# Surface plasmon of a semi-infinite layered electron gas

## Question

Identical two-dimensional electron layers lie in the planes $z=ld$, $l=0,1,2,\dots$. They are embedded in an insulator of relative permittivity $\varepsilon$ that fills $z>0$. The region $z<0$ has relative permittivity $\varepsilon_{\rm out}$, so the first layer lies at the interface. Each layer has sheet density $n$ and carriers of mass $m$ and charge $\pm e$. Define

$$r=\frac{\varepsilon-\varepsilon_{\rm out}}{\varepsilon+\varepsilon_{\rm out}},\qquad y=e^{-qd},\qquad q>0 .$$

Show by two methods that a plasmon bound to the surface has layer amplitudes proportional to $x^l$ with

$$x=\frac{y(1+r)}{r+y^2},$$

that it exists only for

$$q>q^*=\frac1d\ln\frac1{|r|},$$

and that it lies above the bulk plasmon band for $\varepsilon>\varepsilon_{\rm out}$ and below it for $\varepsilon<\varepsilon_{\rm out}$. State what each method assumes, and evaluate the result for a model stack of semiconductor channels.

## Common starting point (2 marks)

SI units are used, and $\varepsilon_0$ is the vacuum permittivity. All fields vary as $e^{iq\xi-i\omega t}$, where $\xi$ is an in-plane coordinate, and retardation is neglected. Both permittivities are positive constants.

Let $\phi_l$ be the potential in layer $l$ and $\sigma_l$ its induced charge per area. For carriers of charge $Q=\pm e$ without damping or pressure, Newton's law and continuity read

$$-i\omega m v_l=-iqQ\phi_l,\qquad -i\omega\sigma_l+iq\,nQv_l=0 .$$

Eliminating the velocity $v_l$ gives

$$\sigma_l=\frac{ne^2q^2}{m\omega^2}\phi_l=2\varepsilon_0\varepsilon q\,W\phi_l,\qquad W=\frac{\Omega^2}{\omega^2},\qquad \Omega^2=\frac{ne^2q}{2\varepsilon_0\varepsilon m}. \tag{1}$$

## Method A: image charges and a sum over layers (7 marks)

**Interaction.** A sheet charge $\sigma'$ at $z'>0$ produces the potential

$$\phi(z)=\frac{\sigma'}{2\varepsilon_0\varepsilon q}\times\begin{cases}e^{-q|z-z'|}+\rho\,e^{-q(z+z')}, & z>0,\\ \tau\,e^{q(z-z')}, & z<0.\end{cases}$$

Continuity of $\phi$ at $z=0$ gives $\tau=1+\rho$. Continuity of the normal displacement gives $\varepsilon(1-\rho)=\varepsilon_{\rm out}\tau$. Hence $\rho=r$. The layer at the interface is the limit $z'\to0^+$. Summing over all layers and using (1),

$$\sigma_l=W\sum_{l'=0}^{\infty}\left[y^{|l-l'|}+r\,y^{l+l'}\right]\sigma_{l'} . \tag{2}$$

**Geometric amplitudes.** Put $\sigma_l=\sigma_0x^l$ with $0<|x|<1$. For $x\ne y$ the geometric sums are

$$\sum_{l'=0}^{l}y^{l-l'}x^{l'}=\frac{x^{l+1}-y^{l+1}}{x-y},\qquad \sum_{l'=l+1}^{\infty}y^{l'-l}x^{l'}=x^l\frac{xy}{1-xy},\qquad \sum_{l'=0}^{\infty}y^{l+l'}x^{l'}=\frac{y^l}{1-xy}.$$

Equation (2) becomes

$$x^l=W\left\{S\,x^l+y^l\left[\frac{r}{1-xy}-\frac{y}{x-y}\right]\right\}, \tag{3}$$

with

$$S=\frac{x}{x-y}+\frac{xy}{1-xy}=\frac{1-y^2}{1+y^2-y(x+1/x)} .$$

The sequences $x^l$ and $y^l$ are linearly independent, so the square bracket must vanish and $WS=1$. If $x=y$, the first sum is $(l+1)y^l$, which is not proportional to $y^l$, and (2) has no such solution.

The vanishing bracket means $r(x-y)=y(1-xy)$, or

$$x=\frac{y(1+r)}{r+y^2}. \tag{4}$$

**Threshold.** Since $|r|<1$, the numerator of (4) is positive.

- For $r>0$, $x$ is positive. The condition $x<1$ is $r+y^2-y(1+r)=(1-y)(r-y)>0$, which means $y<r$.
- For $r<0$, a positive $x$ below 1 would need the same product to be positive, but $r-y<0$. A negative $x$ above $-1$ needs $r+y^2+y(1+r)=(1+y)(r+y)<0$, which means $y<|r|$.
- For $r=0$, $x=1/y>1$, and there is no bound mode.

In both cases with a mode, $e^{-qd}<|r|$, which is $q>q^*$.

**Frequency.** From (4),

$$x-y=\frac{y(1-y^2)}{r+y^2},\qquad 1-xy=\frac{r(1-y^2)}{r+y^2}.$$

Because $S=x(1-y^2)/[(x-y)(1-xy)]$, the condition $WS=1$ gives

$$\frac{\omega_s^2}{\Omega^2}=S=\frac{(1+r)(r+y^2)}{r(1-y^2)}. \tag{5}$$

This is positive for $r>0$. For $r<0$ it is positive too, because $y<|r|<1$ implies $y^2<|r|$, so $r+y^2$ and $r$ are both negative.

In an infinite stack $\sigma_l\propto e^{ikld}$ with real $k$. The image term is then absent, and the sum over all layers gives

$$\frac{\omega^2}{\Omega^2}=\frac{1-y^2}{1+y^2-2y\cos kd}.$$

The edges of this band are $\omega_+^2/\Omega^2=(1+y)/(1-y)$ at $kd=0$ and $\omega_-^2/\Omega^2=(1-y)/(1+y)$ at $kd=\pi$. Subtracting them from (5),

$$\frac{\omega_s^2-\omega_+^2}{\Omega^2}=\frac{(r-y)^2}{r(1-y^2)},\qquad \frac{\omega_s^2-\omega_-^2}{\Omega^2}=\frac{(r+y)^2}{r(1-y^2)}. \tag{6}$$

For $r>0$ and $y<r$ the first difference is positive, so the mode is above the band. For $r<0$ and $y<|r|$ the second is negative, so the mode is below the band. At $y=|r|$ the corresponding difference vanishes.

## Method B: local field equations and a recurrence (7 marks)

**Field in a spacer.** Write $C=\cosh qd$, $s=\sinh qd$ and $\eta=\varepsilon_{\rm out}/\varepsilon$. Between layers $l$ and $l+1$ the potential obeys $\phi''=q^2\phi$, so

$$\phi(z)=\frac{\phi_l\sinh q[(l+1)d-z]+\phi_{l+1}\sinh q(z-ld)}{s}.$$

Its slopes on the two sides of an interior layer are

$$\phi'(ld^+)=\frac qs(\phi_{l+1}-C\phi_l),\qquad \phi'(ld^-)=\frac qs(C\phi_l-\phi_{l-1}).$$

**Interior layers.** Gauss's law, $\varepsilon_0\varepsilon[\phi'(ld^-)-\phi'(ld^+)]=\sigma_l$, together with (1) gives for $l\ge1$

$$\phi_{l+1}+\phi_{l-1}=2b\,\phi_l,\qquad b=C-sW. \tag{7}$$

The characteristic roots of (7) have product 1 and sum $2b$. If both have modulus 1, no nonzero solution decays. Otherwise exactly one root $x$ lies inside the unit circle, and every decaying solution is $\phi_l=\phi_0x^l$ with $\phi_0\neq0$. The geometric form is thus derived here. By (1), the charges have the same form.

**First layer.** For $z<0$ the decaying potential is $\phi_0e^{qz}$. Gauss's law at $z=0$ reads

$$\varepsilon_{\rm out}q\phi_0-\varepsilon\frac qs(\phi_1-C\phi_0)=2\varepsilon qW\phi_0 .$$

With $\phi_1=x\phi_0$ this is $\eta s+C-x=2sW$. Equation (7) gives $2sW=2C-x-1/x$. Subtracting the two expressions yields

$$\frac1x=C-\eta s. \tag{8}$$

Insert $C=(1/y+y)/2$, $s=(1/y-y)/2$ and $\eta=(1-r)/(1+r)$:

$$\frac1x=\frac{1}{2}\left[\frac{1-\eta}{y}+(1+\eta)y\right]=\frac{r+y^2}{y(1+r)},$$

which is the required amplitude ratio.

**Threshold.** A bound mode needs $|C-\eta s|>1$.

- For $\eta<1$, $C-\eta s>C-s=y>0$. The condition is therefore $C-\eta s>1$, or $\tanh(qd/2)>\eta$.
- For $\eta>1$, $C-\eta s<C-s=y<1$. The condition is therefore $C-\eta s<-1$, or $\tanh(qd/2)>1/\eta$.
- For $\eta=1$, $C-\eta s=y$ lies between 0 and 1, and there is no mode.

With $\eta_<=\min(\eta,1/\eta)$, the threshold is

$$q^*d=2\,\mathrm{artanh}\,\eta_<=\ln\frac{1+\eta_<}{1-\eta_<}=\ln\frac1{|r|}.$$

**Frequency.** From (7), $\omega^2/\Omega^2=s/(C-b)$ with $b=(x+1/x)/2$. Using (8) and $C^2-s^2=1$,

$$\frac{\omega_s^2}{\Omega^2}=\frac{2(\coth qd-\eta)}{1-\eta^2}. \tag{9}$$

For $\eta<1$ this is positive because $\coth qd>1$. For $\eta>1$ it is positive above threshold because $\coth qd<\coth(qd/2)<\eta$. Hence $C-b>0$ in both cases.

Bulk modes have $b=\cos kd$, so their band runs from $s/(C+1)$ to $s/(C-1)$ in units of $\Omega^2$. For $\eta<1$, $0<x<1$ gives $b>1$, and the surface mode is above the band. For $\eta>1$, $-1<x<0$ gives $b<-1$, and it is below the band.

## What each method assumes (2 marks)

Both methods assume linear response, no retardation, positive constant permittivities, identical layers with equal spacing, no tunnelling between layers, and the response (1).

| | Method A | Method B |
|---|---|---|
| Electrostatics | superposition of sheet and image potentials | field equation in each spacer and Gauss's law at each layer |
| Amplitudes | geometric form assumed | geometric form derived from decay |
| Surface condition | contained in the image term | imposed at the first layer |

The amplitude ratio (4) contains neither $W$ nor $\omega$. Replacing (1) by another local relation $\sigma_l=A(q,\omega)\phi_l$ therefore leaves $x$ and the decay condition unchanged. The frequency then follows from $A(q,\omega)=2\varepsilon_0\varepsilon q/S$, and a mode requires this equation to have a solution.

## Evaluation for a model channel stack (2 marks)

Take a model stack of semiconductor channels with an assumed background permittivity $\varepsilon=$ 4.5 and an assumed carrier mass of 0.5 electron masses. The spacing is 10 nm, the sheet density per channel is 10¹³ cm$^{-2}$, and the wave number is set by $qd=$ 1. One surface faces vacuum. For comparison, the same stack is placed against an insulator of assumed permittivity 20.

| Quantity | Vacuum outside | Insulator outside |
|---|---|---|
| $r$ | 0.636 | −0.633 |
| $q^*$ (nm$^{-1}$) | 0.0452 | 0.0458 |
| $x$ | 0.780 | −0.272 |
| Surface plasmon $\hbar\omega_s$ (meV) | 83.9 | 32.0 |
| Bulk band, lower edge (meV) | 37.6 | 37.6 |
| Bulk band, upper edge (meV) | 81.4 | 81.4 |

The chosen wave number, 0.100 nm$^{-1}$, exceeds both thresholds. The model's surface plasmon lies above the band with vacuum outside, where successive layers oscillate in phase. It lies below the band with the insulator outside, where successive layers oscillate in antiphase.

Both surface plasmons move away from the bulk band as $qd$ increases, one upwards and the other downwards. The curves show their energies and the two band edges for the same stack, with $d=$ 10 nm, $n=$ 10¹³ cm$^{-2}$, $\varepsilon=$ 4.5 and a carrier mass of 0.5 electron masses held fixed, and with $\varepsilon_{\rm out}=$ 1 for vacuum and 20 for the insulator. The plotted range begins just above both thresholds, where each surface plasmon nearly touches its band edge.

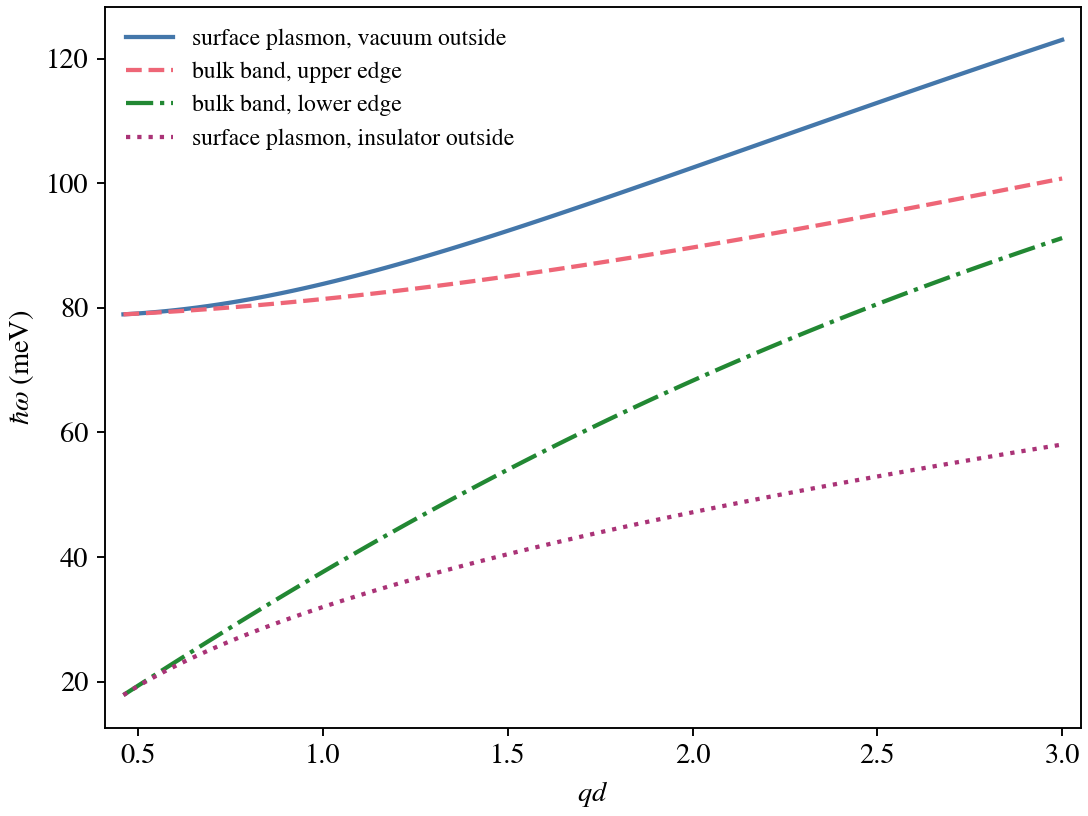

